# How a graded-index guide responds to a change: answers from the trace formulas

## The guide and the question

**Lecturer:** Take a model of a graded oxynitride film on a chip: a lossless, isotropic, nonmagnetic dielectric, unbounded on both sides, with the Pöschl–Teller profile $n^2(x)=n_s^2+\Delta\,\mathrm{sech}^2(x/a)$. A TE field $E_y=\psi(x)e^{i(\beta z-\omega t)}$ of vacuum wavelength $\lambda=2\pi/K$ obeys

$$-\psi''+U\psi=k^2\psi,\qquad U=-\frac{g}{a^2}\,\mathrm{sech}^2\frac xa,\qquad g=K^2a^2\Delta,\qquad k^2=K^2n_s^2-\beta^2. \tag{1}$$

Guided modes have $k=i\kappa_j$, with decay constants $\kappa_1>\kappa_2>\dots>0$ and effective indices given by $N_j^2=n_s^2+\kappa_j^2/K^2$. For real $k$, a wave $e^{ikx}$ arriving from the left has reflection amplitude $R(k)$ and transmission amplitude $T(k)$.

Our reference guide has an assumed background index $n_s$ = 1.5 and an assumed width $a_0$ = 2000 nm, so all numbers below belong to the model. At $\lambda_0$ = 1550 nm we choose the contrast $\Delta_0$ = 0.0304, which makes $g=2$. Then $[\tanh(x/a_0)-ika_0]e^{ikx}$ solves (1). It contains no reflected wave, so $R=0$, and it gives one guided mode, with $\kappa_1=1/a_0$.

How do the modes and the reflection respond if we change the contrast, the wavelength, the width or the sign of the profile?

**Student:** Each change gives a new differential equation. And why should reflection say anything about guided modes, which vanish far from the film?

## Transmission from the modulus of R

**Lecturer:** Both are contained in $T$. Let $U$ be real and smooth, and let it decay exponentially together with its derivatives. Scattering theory then says that $T$ is analytic in the upper half plane apart from simple poles at $i\kappa_j$, has no zeros there, and tends to 1 at large $|k|$. On the real axis $|T|^2=1-|R|^2$, and $R$ falls faster than any power of $k$. Define

$$L(k)=\ln\left(1-|R(k)|^2\right)\le 0,$$

an even function with at most a logarithmic singularity at $k=0$.

Divide $T$ by the product of the factors $(k+i\kappa_j)/(k-i\kappa_j)$, each of modulus 1 for real $k$. The logarithm of the quotient is analytic in the upper half plane, vanishes at infinity and has real part $L/2$ on the axis. The Schwarz integral formula reconstructs it:

$$T(k)=\prod_j\frac{k+i\kappa_j}{k-i\kappa_j}\;\exp\left[\frac{1}{2\pi i}\int_{-\infty}^{\infty}\frac{L(k')\,dk'}{k'-k-i0}\right]. \tag{2}$$

**Student:** The profile does not appear in (2), and the profile is what we change.

**Lecturer:** It appears at large $k$. For $\mathrm{Im}\,k>0$ write $\psi=\exp(ikx-\int_x^\infty w\,dx')$. Far to the left this is $e^{ikx}/T$, so $\ln T=\int w\,dx$. Equation (1) becomes $w'+2ikw+w^2=U$, and iteration gives

$$w=\frac{U}{2ik}-\frac{U'}{(2ik)^2}+\frac{U''-U^2}{(2ik)^3}+\dots$$

The derivatives integrate to zero, leaving

$$\ln T=-\frac{i}{2k}\int U\,dx-\frac{i}{8k^3}\int U^2dx+\dots$$

Now introduce two moments of the reflection,

$$Q_0=-\frac1\pi\int_{-\infty}^{\infty}L\,dk\ge0,\qquad Q_2=-\frac1\pi\int_{-\infty}^{\infty}k^2L\,dk\ge0. \tag{3}$$

Expanding (2) gives

$$\ln T=\frac ik\left(2\sum_j\kappa_j-\frac{Q_0}{2}\right)-\frac{i}{k^3}\left(\frac23\sum_j\kappa_j^3+\frac{Q_2}{2}\right)+\dots$$

Equating coefficients yields the trace formulas

$$\int U\,dx=-4\sum_j\kappa_j+Q_0,\qquad \int U^2dx=\frac{16}{3}\sum_j\kappa_j^3+4Q_2. \tag{4}$$

**Student:** A plane wave in the background has $|k|\le Kn_s$, yet your integrals run to infinity.

**Lecturer:** At fixed wavelength, (1) defines $R$ for every real $k$. Larger $|k|$ belong to imaginary $\beta$, and (3) includes them.

## Tools for predicting and for calculating

**Lecturer:** For our profile $\int U\,dx=-2g/a$ and $\int U^2dx=4g^2/(3a^3)$. Put $\Delta=\eta\Delta_0$, $a=ra_0$ and $\lambda=\rho\lambda_0$, so that $g=2\eta r^2/\rho^2$. Relative to the reference guide, the two integrals are multiplied by

$$u=\frac{\eta r}{\rho^2},\qquad v=\frac{\eta^2r}{\rho^4},$$

and (4) reads

$$a_0\sum_j\kappa_j=u+\frac{a_0Q_0}{4},\qquad a_0^3\sum_j\kappa_j^3=v-\frac{3a_0^3Q_2}{4}. \tag{5}$$

**Student:** Two equations cannot fix the modes and two unknown moments as well.

**Lecturer:** The signs of the moments are known, and they give

$$a_0\sum_j\kappa_j\ge u,\qquad a_0\kappa_1\le v^{1/3}. \tag{6}$$

For $u>0$ there is therefore at least one mode. A single mode must satisfy both bounds, which requires $u^3\le v$. Since $u^3/v=g/2$, any change that makes $g>2$ forces a second mode.

For $0<g<2$ the well, written in the variable $x/a$, is shallower than the reference well, so by the min–max principle it has no second mode. It must also reflect, because one mode with $Q_0=Q_2=0$ would require $u^3=v$.

**Student:** I want to check those predictions against a solution.

**Lecturer:** Use the known Pöschl–Teller amplitude. With $g=s(s+1)$ and $q=ka$,

$$T=\frac{\Gamma(1+s-iq)\,\Gamma(-s-iq)}{\Gamma(1-iq)\,\Gamma(-iq)},\qquad |R|^2=\frac{\sin^2\pi s}{\sinh^2\pi q+\sin^2\pi s}. \tag{7}$$

For $s>0$ write $s=m+f$, with integer $m\ge0$ and $0<f\le1$. The poles give $m+1$ modes, with $a\kappa_j=s,\,s-1,\dots,f$. Inserting their sums in (4) gives

$$Q_0=\frac{2f(1-f)}{a},\qquad Q_2=\frac{f^2(1-f)^2}{3a^3}. \tag{8}$$

## First change: the contrast

**Lecturer:** Set $\eta=1+\varepsilon$ at fixed width and wavelength, so that $u=1+\varepsilon$ and $v=(1+\varepsilon)^2$. Raise the contrast by 10%. By (6) a second mode appears, the sum of the decay constants grows by at least 10%, and $\kappa_1$ grows by at most 6.56%. Lower the contrast by the same amount, and the single decay constant falls by between 6.78% and 10%.

The poles of (7) bear this out. For the raised contrast $\kappa_1$ grows by 6.52%, a new mode has $a_0\kappa_2$ = 0.0652, and the sum grows by 13.0%. For the lowered contrast $\kappa_1$ falls by 6.82%.

**Student:** The sum responds unequally to equal and opposite changes. Shouldn't a small response reverse with its cause?

**Lecturer:** $Q_0$ starts at zero and cannot become negative, so its response cannot reverse. To first order $\delta\equiv s-1=2\varepsilon/3$, and (8) and (5) give

$$a_0Q_0\simeq2|\delta|=\frac43|\varepsilon|,\qquad a_0\sum_j\kappa_j\simeq1+\varepsilon+\frac{|\varepsilon|}{3}.$$

The sum has a kink, with slope 4/3 on the side with two modes and 2/3 on the side with one.

The decay constant $a_0\kappa_1$ and the sum $a_0\sum_j\kappa_j$, taken from the poles of (7), are plotted against $\varepsilon$ together with the bounds (6), at a fixed width of 2000 nm and wavelength of 1550 nm. For $\varepsilon<0$ they coincide and lie between $u$ and $v^{1/3}$; at $\varepsilon=0$ all four curves meet, and beyond it the second mode bends the sum upward while $a_0\kappa_1$ continues smoothly just below its bound. The gap between the sum and the straight line $u$ is the reflection term $a_0Q_0/4$, which opens on both sides of the reference guide.

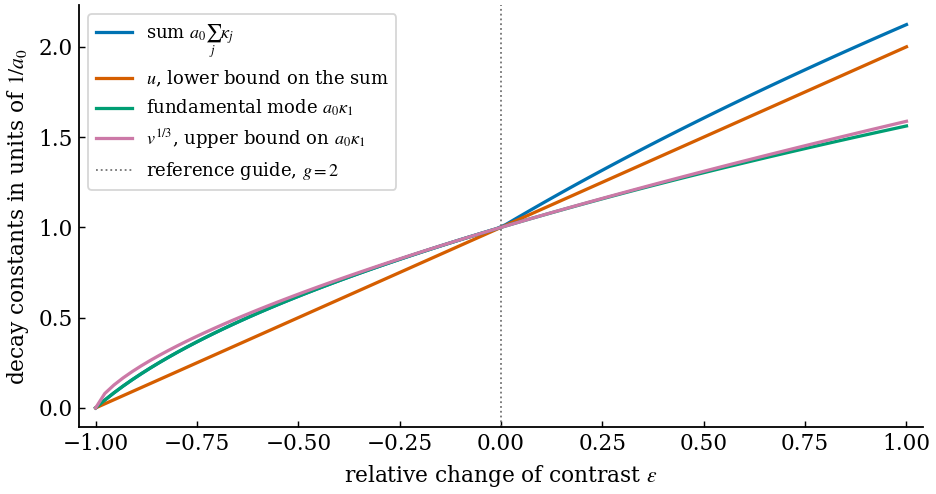

**Student:** But $R$ is of first order in $\varepsilon$, so $|R|^2$ is of second order. How can its integral be of first order?

**Lecturer:** Your counting holds at fixed $k\ne0$. For small $q$ and $\delta$, (7) gives $|R|^2\simeq\delta^2/(q^2+\delta^2)$, which reaches 1 at $q=0$ in a window of width $|\delta|$. That window contributes

$$\frac1\pi\int_{-\infty}^{\infty}\ln\left(1+\frac{\delta^2}{q^2}\right)dq=2|\delta|$$

to $a_0Q_0$. In $Q_2$ the weight $k^2$ suppresses the window, and (8) is of second order. Since $\kappa_2^3$ is of third order, the second formula in (5) shows that $a_0\kappa_1=v^{1/3}$ holds through first order.

**Student:** Then the transmitted wave should show the kink too, since (2) gains a factor on one side.

**Lecturer:** Take the phase $\varphi$ of (2) for $k>0$, using the evenness of $L$ and writing P for the principal value:

$$\varphi=2\sum_j\arctan\frac{\kappa_j}{k}-\frac k\pi\,\mathrm P\!\int_0^\infty\frac{L(k')\,dk'}{k'^2-k^2}. \tag{9}$$

Work to first order at fixed $q\gg|\delta|$. The old pole shifts the phase by $2q\delta/(1+q^2)$. The reflection window adds $-Q_0/(2k)=-|\delta|/q$. For $\delta>0$ the new pole adds $2\delta/q$. Window and new pole together give $\delta/q$ for either sign, so the kink cancels and the phase changes by

$$\varphi-\varphi_{\rm ref}\simeq\frac{2\varepsilon}{3}\,\frac{1+3q^2}{q(1+q^2)}.$$

More contrast thus increases $\varphi$, and less contrast decreases it.

Take $q$ = 0.5, which is a grazing angle $\theta$ = 2.36° with $k=Kn_s\sin\theta$. The first-order shift is ±0.187 rad. The full formula (9) gives 0.183 rad for the raised contrast and −0.189 rad for the lowered one, in agreement with the phase of (7). The reflectances at this angle are 0.776% and 0.847%.

## Second change: the wavelength

**Lecturer:** Lengthen the wavelength by a factor $\rho$ = 1.1, holding $n_s$, $\Delta$ and $a$ fixed. Now $g=2/\rho^2<2$, so the guide keeps a single mode and begins to reflect. The bounds (6) become $\rho^{-2}\le a_0\kappa_1\le\rho^{-4/3}$, so the tails of the mode lengthen.

**Student:** That leaves the effective index undecided. It depends on $\kappa_1/K$, and both numerator and denominator fall.

**Lecturer:** The bounds decide it. The quantity $N_1^2-n_s^2$ is multiplied by $(\rho a_0\kappa_1)^2$, and

$$\rho^{-2}\le(\rho a_0\kappa_1)^2\le\rho^{-2/3}<1.$$

The effective index falls, and the factor lies between 0.826 and 0.938. The pole of (7) is at $a_0\kappa_1$ = 0.879, which makes the factor 0.936. Accordingly $N_1-n_s$ drops from 0.00506 to 0.00474.

## Third change: the width at fixed area

**Lecturer:** Spread the profile by a factor $r$, keeping its shape, the wavelength and the product $a\Delta$. Then $\eta=1/r$, $u=1$, $v=1/r$ and $g=2r$.

**Student:** The peak index falls, so I expect weaker binding.

**Lecturer:** For the fundamental mode you are right, since $a_0\kappa_1\le r^{-1/3}$. The sum cannot fall below its starting value, however, because $u=1$. The new modes together must make up at least what the fundamental loses.

For $r$ = 1.5 the bound on $a_0\kappa_1$ is 0.874. The poles give $a_0\kappa_1$ = 0.869 and $a_0\kappa_2$ = 0.202, so the sum rises by 7.04%.

**Student:** Then narrowing the profile should lower the sum.

**Lecturer:** Narrowing makes $g<2$, hence $Q_0>0$, and (5) raises the sum again. At fixed area the reflectionless reference guide minimises it. For $r$ = 0.5 we predict that $a_0\kappa_1$ lies between 1 and 1.26, and the pole gives 1.24.

**Student:** Go on to $r\to0$. A delta-function well binds with $\kappa$ equal to half its area, whereas your first formula has a quarter.

**Lecturer:** Reflection supplies the other quarter. In that limit $s\simeq2r$, so (8) gives $a_0Q_0\to4$, and (5) gives $a_0\kappa_1\to1+1=2$. The area of the well is $4/a_0$, and $\kappa_1$ is half of it.

## Fourth change: the sign

**Lecturer:** Replace $\Delta_0$ by $-\Delta_0$, so that $u=-1$ and $v=1$.

**Student:** The integral of $U^2$ is unchanged, and the reference guide did not reflect. Why should this one?

**Lecturer:** With $U\ge0$ there are no guided modes, so the left sides of (5) vanish and reflection must carry both integrals:

$$Q_0=\frac{4}{a_0},\qquad Q_2=\frac{4}{3a_0^3}.$$

The root-mean-square wave number, weighted with $-L$, is then $\sqrt{Q_2/Q_0}=1/(\sqrt3\,a_0)$, which sets the scale of the reflected band.

For the calculation, $g=-2$ means $s=-\tfrac12+i\nu$ with $\nu=\sqrt7/2$, and $\sin^2\pi s$ in (7) becomes $\cosh^2\pi\nu$. At the grazing angle of 2.36° the reflectance rises from zero to 99.5%.

## The balance for all changes

**Student:** You obtained the moments from the trace formulas themselves. An independent check has to integrate the reflectance.

**Lecturer:** In this table the decay constants come from the poles of (7), and the moments come from numerical integration of (3) with the reflectance in (7).

| Change | $u$ | $a_0Q_0/4$ | $a_0\sum\kappa_j$ | $v$ | $3a_0^3Q_2/4$ | $a_0^3\sum\kappa_j^3$ |
|---|---|---|---|---|---|---|
| None | 1 | 0 | 1 | 1 | 0 | 1 |
| Contrast raised | 1.1000 | 0.0305 | 1.1305 | 1.2100 | 0.0009 | 1.2091 |
| Contrast lowered | 0.9000 | 0.0318 | 0.9318 | 0.8100 | 0.0010 | 0.8090 |
| Wavelength longer | 0.8264 | 0.0530 | 0.8795 | 0.6830 | 0.0028 | 0.6802 |
| Profile spread | 1 | 0.0704 | 1.0704 | 0.6667 | 0.0033 | 0.6634 |
| Profile narrowed | 1 | 0.2361 | 1.2361 | 2.0000 | 0.1115 | 1.8885 |
| Sign reversed | −1 | 1.0000 | 0 | 1 | 1.0000 | 0 |

Every row satisfies both formulas in (5): reflection raises $a_0\sum\kappa_j$ above $u$ by $a_0Q_0/4$ and lowers $a_0^3\sum\kappa_j^3$ below $v$ by $3a_0^3Q_2/4$.